\section*{Appendix: Inferring a vibrational frequency from shadow work}

\subsection*{Heat, protocol work and shadow work}

Consider a classical system with mass-weighted coordinates $q$, momenta $p$ and Hamiltonian $H=p^2/2+U(q,\lambda)$. It is coupled to a bath at $\beta=1/k_BT$, with one friction coefficient $\gamma>0$ for all coordinates. The potential is smooth, and at each value of the control parameter $\lambda$ the canonical distribution is normalizable, with free energy $F(\lambda)$. A time step $\Delta t$ is built from the substeps
\begin{equation}
\begin{aligned}
\mathrm{O}:&\quad p\to\alpha p+\sqrt{(1-\alpha^2)/\beta}\;\xi,\qquad \alpha=e^{-\gamma\Delta t/2},\\
\mathrm{V}:&\quad p\to p-\tfrac12\Delta t\,\nabla U,\\
\mathrm{R}:&\quad q\to q+\tfrac12\Delta t\,p,
\end{aligned}
\end{equation}
where $\xi$ is a fresh vector of independent standard normal numbers. They act in the order O\,V\,R\,$\Lambda$\,R\,V\,O, where $\Lambda$ advances $\lambda$ at fixed $q$ and $p$. With the two drifts counted as one, this is the splitting OVRVO. The changes of $H$ summed over the O substeps define the absorbed heat $Q$, those over $\Lambda$ the protocol work, and those over V and R the shadow work:
\begin{equation}
\Delta H=Q+W_{\rm prot}+W_{\rm shad}.
\label{eq:sw-balance}
\end{equation}

The transition density of O is proportional to $\exp[-\beta(p'-\alpha p)^2/2(1-\alpha^2)]$, so that
\begin{equation}
\frac{P_{\rm O}(p'\,|\,p)}{P_{\rm O}(-p\,|-p')}=e^{-\beta(p'^2-p^2)/2}.
\end{equation}
V and R are shears of unit Jacobian, and each retraces its own action after reversal of the momenta. Because the sequence is symmetric, the time reverse $\tilde X$ of a path $X$ is a path of the same integrator under the reversed protocol. Given their starting points, the two paths therefore have the probability ratio $e^{-\beta Q}$. Canonical starting distributions for both processes contribute the factor $e^{\beta(\Delta H-\Delta F)}$, and Eq.~\eqref{eq:sw-balance} gives
\begin{equation}
\frac{P[X]}{\tilde P[\tilde X]}=e^{\beta(W-\Delta F)},\qquad W=W_{\rm prot}+W_{\rm shad}.
\end{equation}
Since $W$ changes sign under reversal, this is the Crooks relation for the sum of the two works. Summing over paths yields the Jarzynski equality $\langle e^{-\beta W}\rangle=e^{-\beta\Delta F}$. At fixed $H$ both $W_{\rm prot}$ and $\Delta F$ vanish, so for any number of steps from equilibrium
\begin{equation}
\langle e^{-\beta W_{\rm shad}}\rangle=1,\qquad \langle W_{\rm shad}\rangle\ge0,
\label{eq:sw-ft}
\end{equation}
the second statement following from Jensen's inequality.

\subsection*{Forward problem for a harmonic crystal}

Let $H$ be fixed and harmonic. The orthogonal transformation to normal modes leaves the form of O unchanged, so the modes evolve independently. Free translations do no shadow work. For a mode of angular frequency $\omega$ put $x=\omega\Delta t$, $g=1-x^2/4$, $u=\sqrt\beta\,\omega q$ and $v=\sqrt\beta\,p$, and require $0<x<2$. The deterministic substeps multiply the column $(u,v)$ by
\begin{equation}
\mathsf M=\begin{pmatrix}1-x^2/2 & x\\ -xg & 1-x^2/2\end{pmatrix},
\end{equation}
which conserves $gu^2+v^2$. As $\beta H=(gu^2+v^2)/2+x^2u^2/8$, the shadow work of a step, in units of $k_BT$, is the change of $x^2u^2/8$. The O substeps leave $u$ unchanged, so the sum over $n$ steps telescopes:
\begin{equation}
w_n\equiv\beta W_{\rm shad}=\frac{x^2}{8}\,(u_n^2-u_0^2).
\label{eq:sw-tel}
\end{equation}

Both $\mathsf M$ and O preserve the centred Gaussian distribution with covariance $\Sigma_\infty=\mathrm{diag}(1/g,1)$. Apart from the additive noise, a full step is the matrix $\mathsf L=\mathsf{DMD}$ with $\mathsf D=\mathrm{diag}(1,\alpha)$. The canonical start has the unit covariance $\mathsf 1$, and hence
\begin{equation}
\Sigma_n=\Sigma_\infty+\mathsf L^n(\mathsf 1-\Sigma_\infty)(\mathsf L^n)^{\mathsf T}.
\end{equation}
With $C_n=\langle u_nu_0\rangle=(\mathsf L^n)_{11}$, the position variance is $S_n=\langle u_n^2\rangle=(1-x^2C_n^2/4)/g$. Equation~\eqref{eq:sw-tel} and Isserlis' theorem for Gaussian moments give
\begin{equation}
\langle w_n\rangle=\frac{x^4}{32g}\,(1-C_n^2),\qquad
\operatorname{Var}w_n=\frac{x^4}{32}\,(S_n^2+1-2C_n^2).
\end{equation}
After one step $C_1=1-x^2/2$. The determinant $\alpha^2$ and the trace $(1+\alpha^2)(1-x^2/2)$ place both eigenvalues of $\mathsf L$ inside the unit circle, so $C_n\to0$ and the mean work reaches a plateau. The two cases are
\begin{equation}
\begin{aligned}
a\equiv\langle w_1\rangle&=\frac{x^6}{32}, & \operatorname{Var}w_1&=2a(1+a),\\
b\equiv\langle w_\infty\rangle&=\frac{x^4}{32g}, & \operatorname{Var}w_\infty&=b\,(g+1/g).
\end{aligned}
\label{eq:sw-moments}
\end{equation}
Neither depends on the friction. Both means are positive, in agreement with Eq.~\eqref{eq:sw-ft}. Their different powers of $x$ allow a frequency to be separated from a number of modes.

\subsection*{Data and inversion}

A periodic cell of crystalline silicon with $N=4096$ atoms is propagated at $T=1000$~K with $\Delta t=3$~fs. Each trajectory starts from an independent canonical sample, and the long trajectories are taken to have reached the plateau. The following mean shadow works of the whole cell were made for this exercise and rounded as data are.
\begin{center}
\begin{tabular}{lcc}
\hline
Length & Trajectories & Mean shadow work (meV)\\
\hline
one step & $K_1=1000000$ & $5.52$\\
long & $K_\infty=40000$ & $85.6$\\
\hline
\end{tabular}
\end{center}
Division by $k_BT=86.17$~meV gives $A=0.0641$ for one step and $B=0.993$ for the plateau.

We assume a harmonic model in which $m\ge1$ of the $3N$ modes share one frequency $\omega$, while the others are taken in the limit $x\to0$ and do no shadow work. The unknowns are $\omega$ and $m$, the latter treated as continuous. From $A=ma$ and $B=mb$,
\begin{equation}
\frac AB=x^2\Bigl(1-\frac{x^2}{4}\Bigr),\qquad
x^2=2\Bigl(1\mp\sqrt{1-A/B}\Bigr),\qquad
m=\frac{32A}{x^6}.
\label{eq:sw-inverse}
\end{equation}
The root with the plus sign gives $m=0.034$, less than one mode, and is rejected. The other gives $x=0.256$ and $m=7270$. The wavenumber is $\tilde\nu=\omega/2\pi c=453$~cm$^{-1}$, with $c$ the speed of light.

How do two mean works fix both a frequency and a number of modes? The figure shows the fraction $m/3N$ that each datum alone requires at a trial wavenumber, with $m=A/a$ for one step and $m=B/b$ for the plateau, at $T=1000$ K and $\Delta t=3$ fs. The first curve falls as $x^{-6}$ and the second nearly as $x^{-4}$, so they cross only once in this range, at $\tilde\nu=453$ cm$^{-1}$ and $m/3N=0.592$.

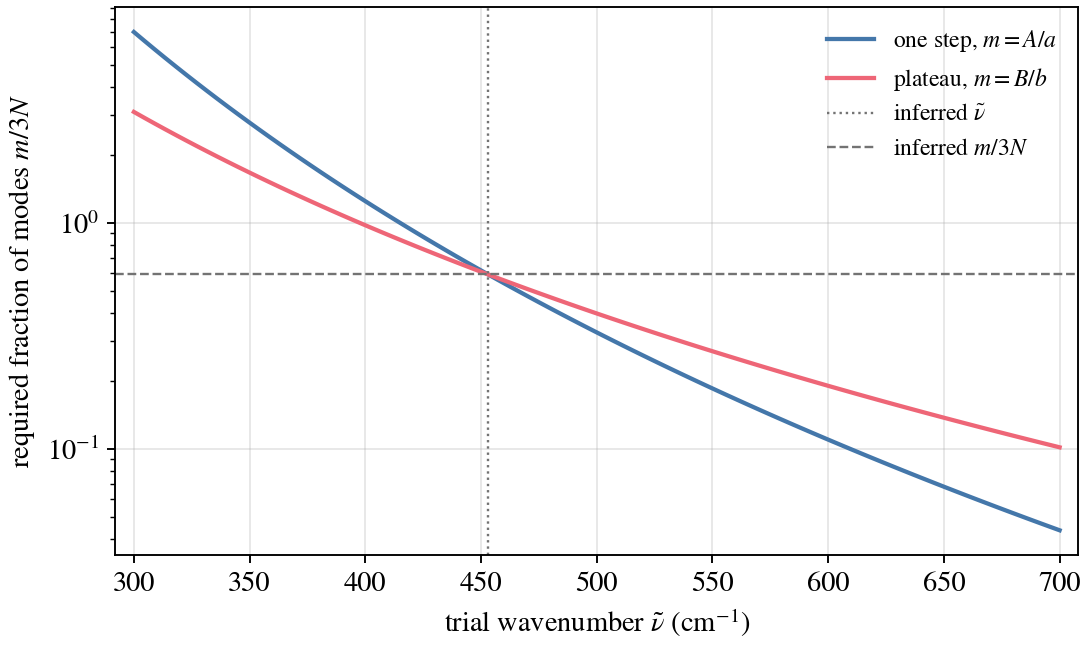

This frequency also has a meaning for an arbitrary stable harmonic spectrum $\{x_j\}$, for which $A=\sum_ja_j$ and $B=\sum_jb_j$. A single mode with $x_j\ge\sqrt2$ would contribute at least $1/4$ to $A$, which exceeds the datum, so all modes have $x_j<\sqrt2$. In that range $x^2(1-x^2/4)$ increases with $x$, and
\begin{equation}
\frac AB=\frac{\sum_jb_j\,x_j^2(1-x_j^2/4)}{\sum_jb_j}
\end{equation}
is an average of this function with positive weights. Within its statistical error, the inferred frequency is thus a lower bound on the highest frequency of the spectrum. The compiled transverse optical wavenumber of silicon is $517$~cm$^{-1}$ (300~K; Ioffe Institute). The inferred value is $0.88$ times this, so a harmonic spectrum ending there satisfies the bound.

\subsection*{Propagation of errors}

Variances add over independent modes, and the variance of a mean over $K$ independent trajectories is $1/K$ times that of one. By Eq.~\eqref{eq:sw-moments}, the relative sampling errors of the data in the model obey
\begin{equation}
\epsilon_A^2=\frac{2(1+a)}{K_1A},\qquad
\epsilon_B^2=\frac{g+1/g}{K_\infty B}.
\end{equation}
At the inferred parameters, $\epsilon_A=0.56$\,\% and $\epsilon_B=0.71$\,\%. The standard errors of the two tabulated works are therefore $0.03$~meV and $0.6$~meV.

To first order in the errors, logarithmic differentiation of Eq.~\eqref{eq:sw-inverse} gives
\begin{equation}
\begin{aligned}
\delta\ln\omega&=\frac\kappa2\,(\delta\ln A-\delta\ln B),\qquad \kappa=\frac{1-x^2/4}{1-x^2/2},\\
\delta\ln m&=(1-3\kappa)\,\delta\ln A+3\kappa\,\delta\ln B,
\end{aligned}
\end{equation}
with $\kappa=1.017$ here. A scale error common to $A$ and $B$, such as a wrong $k_BT$ in the conversion, cancels in $\omega$ and passes unchanged into $m$. The sampling errors of the two data sets are independent, so the relative errors of the parameters and their correlation coefficient $\rho$ follow from
\begin{equation}
\begin{aligned}
\epsilon_\omega^2&=\frac{\kappa^2}{4}\,(\epsilon_A^2+\epsilon_B^2),\\
\epsilon_m^2&=(3\kappa-1)^2\epsilon_A^2+9\kappa^2\epsilon_B^2,\\
\rho\,\epsilon_\omega\epsilon_m&=-\frac\kappa2\,\bigl[(3\kappa-1)\epsilon_A^2+3\kappa\,\epsilon_B^2\bigr].
\end{aligned}
\end{equation}
The parameters of the model, with one standard error, are
\begin{equation}
\tilde\nu=(453.1\pm2.1)~\mathrm{cm}^{-1},\qquad
\frac{m}{3N}=0.592\pm0.014,\qquad
\rho=-0.984.
\end{equation}
The relative error of the mode count, $2.4$\,\%, is more than five times that of the frequency, $0.46$\,\%. The negative correlation expresses that a higher frequency is compensated by fewer modes.

The correlation enters any prediction made from both parameters. At another step $\Delta t'$, with $x'=\omega\Delta t'<2$ and $g'=1-x'^2/4$, the plateau is $B'=mx'^4/32g'$. Its logarithmic derivative with respect to $\omega$ is $s=2+2/g'$, so its relative error obeys
\begin{equation}
\epsilon_{B'}^2=\epsilon_m^2+s^2\epsilon_\omega^2+2s\rho\,\epsilon_m\epsilon_\omega.
\end{equation}
For $\Delta t'=1$~fs the model predicts a plateau shadow work of $1.04$~meV with a relative error of $0.72$\,\%. Dropping the correlation term would give $3.1$\,\%, an overestimate by more than a factor of four.